Dear colleague,

A lapping grit pressed into a fused-silica plate leaves a plastic contact of size $a$ and may open a crack of size $c$ beneath it. The crack extends beyond the contact when the load on the grit exceeds
\begin{equation}
P^{*}=\frac{K_c^{4}}{\alpha^{3}\chi^{4}H^{3}},
\label{pstar}
\end{equation}
or, equivalently, when the contact exceeds
\begin{equation}
a^{*}=\left(\frac{K_c}{\alpha\chi H}\right)^{2}.
\label{astar}
\end{equation}
I derive this pair twice, first from forces and stress intensities, then from energies.

The symbols are these. The grit is a sharp pyramid pressed in along its axis by a load $P$, and $a$ is the half-diagonal of the contact, not the grit diameter. The projected contact area is $\alpha a^{2}$, and the hardness $H$ is the load divided by that area. The crack is a half-penny: a semicircle of radius $c$, perpendicular to the surface and centred on the contact. The toughness is $K_c$, and $\chi$ is a dimensionless constant that measures how strongly the contact wedges the crack open. By threshold I mean $c=a$.

\section*{First route: forces and stress intensity}

The definition of hardness gives the contact law
\begin{equation}
P=\alpha H a^{2}.
\label{contact}
\end{equation}

For the crack, start with a full penny of radius $c$ inside a large elastic body. An axisymmetric pressure $p(r)$ on its faces produces the stress intensity
\begin{equation}
K=\frac{2}{\sqrt{\pi c}}\int_0^{c}\frac{p(r)\,r\,dr}{\sqrt{c^{2}-r^{2}}}.
\label{sneddon}
\end{equation}
Let a total force $F$ be spread evenly over a central disc of radius $b<c$, so that $p=F/(\pi b^{2})$ there and zero outside. The integral gives
\begin{equation}
K=\frac{2F}{\pi b^{2}\sqrt{\pi c}}\left(c-\sqrt{c^{2}-b^{2}}\right).
\label{disc}
\end{equation}
As $b\to0$ the bracket tends to $b^{2}/(2c)$, and
\begin{equation}
K=\frac{F}{(\pi c)^{3/2}}.
\label{point}
\end{equation}

Now cut the body through the centre of the penny to make the free surface. If the contact wedges the half-penny with a force $\eta P$, the mirror-completed penny carries $F=2\eta P$. Freeing the cut plane from stress multiplies $K$ by a factor $f$. This factor cannot depend on $c$, because $c$ is the sole length in the problem, and I take it as uniform along the front. Hence
\begin{equation}
K=\frac{\chi P}{c^{3/2}},\qquad \chi=\frac{2f\eta}{\pi^{3/2}}.
\label{klaw}
\end{equation}

At fixed load $K$ falls as $c$ grows. A short starter crack has $K>K_c$ and extends until $K=K_c$, which happens at
\begin{equation}
c=\left(\frac{\chi P}{K_c}\right)^{2/3}.
\label{ceq}
\end{equation}
Divide this by $a=(P/\alpha H)^{1/2}$ from (\ref{contact}):
\begin{equation}
\frac{c}{a}=P^{1/6}\left(\frac{\chi}{K_c}\right)^{2/3}(\alpha H)^{1/2}.
\label{ratio}
\end{equation}
The sixth power of the right-hand side is $P\,\alpha^{3}\chi^{4}H^{3}/K_c^{4}$, so
\begin{equation}
\frac{c}{a}=\left(\frac{P}{P^{*}}\right)^{1/6},
\label{sixth}
\end{equation}
with $P^{*}$ as in (\ref{pstar}). Thus $c>a$ exactly when $P>P^{*}$. Putting $P^{*}$ into the contact law gives $a^{*}=(P^{*}/\alpha H)^{1/2}$, which is (\ref{astar}).

\section*{Second route: energies}

This route uses no stress field. Begin with the work of indentation. At depth $h$ the pyramid has $a=h\tan\psi$, where $\psi$ is the angle between its axis and its edges. Let the work spent per unit of displaced volume be $H$. The total work is then
\begin{equation}
W=H\int_0^{h}\alpha\,(z\tan\psi)^{2}\,dz=\frac{1}{3}\,\alpha H h^{3}\tan^{2}\psi ,
\label{work}
\end{equation}
and the load is $P=dW/dh=\alpha H a^{2}$. The contact law follows from the work alone.

Next let the half-penny grow while the wedging force, a fixed fraction of $P$, stays constant. Let $\Pi$ be the strain energy minus the product of that force and its displacement. With Young's modulus $E$ and Poisson's ratio $\nu$, write $E'=E/(1-\nu^{2})$. In linear elasticity $\Pi$ is quadratic in the force and, at fixed $\nu$, inversely proportional to $E'$. Since $d\Pi/dc$ has the dimension of a force and $c$ is the sole length,
\begin{equation}
-\frac{d\Pi}{dc}=\frac{B P^{2}}{E'c^{2}},
\label{release}
\end{equation}
where $B$ is a positive dimensionless constant.

Growth costs an energy $G_c$ per unit area of crack plane. The area is $\pi c^{2}/2$, so the cost per unit advance is $\pi c\,G_c$. Take a starter crack that spans the contact, with radius $a$, and extend it to $c$. The total energy changes by
\begin{equation}
\Delta U=\frac{\pi G_c}{2}\left(c^{2}-a^{2}\right)-\frac{B P^{2}}{E'}\left(\frac{1}{a}-\frac{1}{c}\right).
\label{du}
\end{equation}
Its second derivative in $c$ is $\pi G_c+2BP^{2}/(E'c^{3})$, which is positive. The curve is convex, so growth beyond the contact can lower the energy if and only if the slope at $c=a$ is negative:
\begin{equation}
\pi G_c a-\frac{B P^{2}}{E'a^{2}}<0 .
\label{slope}
\end{equation}

To express this in the earlier constants, divide (\ref{release}) by the front length $\pi c$. The energy release rate per unit area is
\begin{equation}
G=\frac{B P^{2}}{\pi E'c^{3}} .
\label{grate}
\end{equation}
Irwin's relation $K^{2}=E'G$ for plane strain then gives $K=(B/\pi)^{1/2}P/c^{3/2}$. So $\chi^{2}=B/\pi$, and likewise $K_c^{2}=E'G_c$. Condition (\ref{slope}) becomes
\begin{equation}
P>\frac{K_c\,a^{3/2}}{\chi}.
\label{pcond}
\end{equation}
Insert $P=\alpha H a^{2}$ and divide by $a^{3/2}$:
\begin{equation}
a^{1/2}>\frac{K_c}{\alpha\chi H}.
\label{acond}
\end{equation}
Squaring gives $a>a^{*}$, and $P^{*}=\alpha H a^{*2}$ returns (\ref{pstar}). Here the size came first and the load second, the reverse of the first route.

\section*{What each route assumes}

Both routes assume a homogeneous, isotropic, linearly elastic plate outside the plastic contact, with $H$ and $K_c$ independent of size. Both take a normal load, a contact that keeps its shape as it grows, and a wedging force proportional to $P$. Both also treat that force as acting at a point, and carry the resulting law down to $c=a$. The threshold is therefore a statement about this extrapolated law.

The first route adds the stress-intensity integral (\ref{sneddon}), a free-surface factor uniform along the front, and a starter crack shorter than the equilibrium length. It needs neither $E'$ nor an energy balance.

The second route adds a work $H$ per displaced volume, a front that remains a semicircle, a starter crack of radius $a$, and Irwin's relation. Its $\chi$ comes from the release rate averaged over the front. It equals the $\chi$ of the first route when $K$ is uniform along the front.

\section*{Numbers for a lapping plate}

Take a model plate of the fused-silica kind, with assumed hardness 8 GPa, assumed toughness 0.7 MPa\,m$^{1/2}$ and assumed $\chi=0.05$. A square contact of half-diagonal $a$ has $\alpha=2$. The model's threshold is
\begin{equation}
a^{*}=0.766\ \mu\mathrm{m},\qquad P^{*}=9.38\ \mathrm{mN}.
\label{numbers}
\end{equation}

Let the lapping pressure be $p=20$ kPa, carried equally by $n$ active grits per unit area, so that $P=p/n$. Two assumed values of $n$ give these cases, with $c$ computed from (\ref{ceq}):

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ (mm$^{-2}$) & $P$ (mN) & $a$ ($\mu$m) & $c$ ($\mu$m)\\
\hline
1 & 20 & 1.12 & 1.27\\
4 & 5 & 0.559 & 0.503\\
\hline
\end{tabular}
\end{center}

In the first case the crack extends beyond the contact; in the second it does not. At this pressure the changeover lies at $n=p/P^{*}$, which is 2.13 active grits per mm$^{2}$. Fewer active grits mean more load on each, and cracking.

The plot below shows $a$ from (\ref{contact}) and $c$ from (\ref{ceq}) against the load on one grit, with $H=8$ GPa, $K_c=0.7$ MPa\,m$^{1/2}$, $\chi=0.05$ and $\alpha=2$ held fixed. The crack curve is the steeper one and crosses the contact curve at $P^{*}=9.38$ mN. The two stay close together on either side of the crossing.

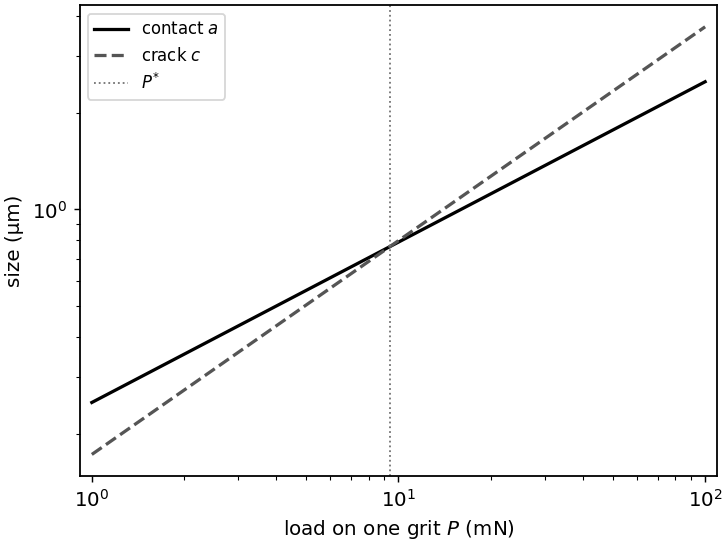

Two consequences matter when you compare runs. By (\ref{sixth}), doubling $c/a$ takes $2^{6}$ times the load, so near threshold a measured $c/a$ changes slowly with $P$. By (\ref{pstar}), doubling $\chi$ divides the threshold load by $2^{4}$, so an error in $\chi$ enters $P^{*}$ with its fourth power. Calibrate $\chi$ first: measure $c$ at known loads well above $P^{*}$, and obtain $\chi/K_c=c^{3/2}/P$ from (\ref{ceq}). That ratio and $\alpha H=P/a^{2}$ are all that (\ref{pstar}) and (\ref{astar}) require.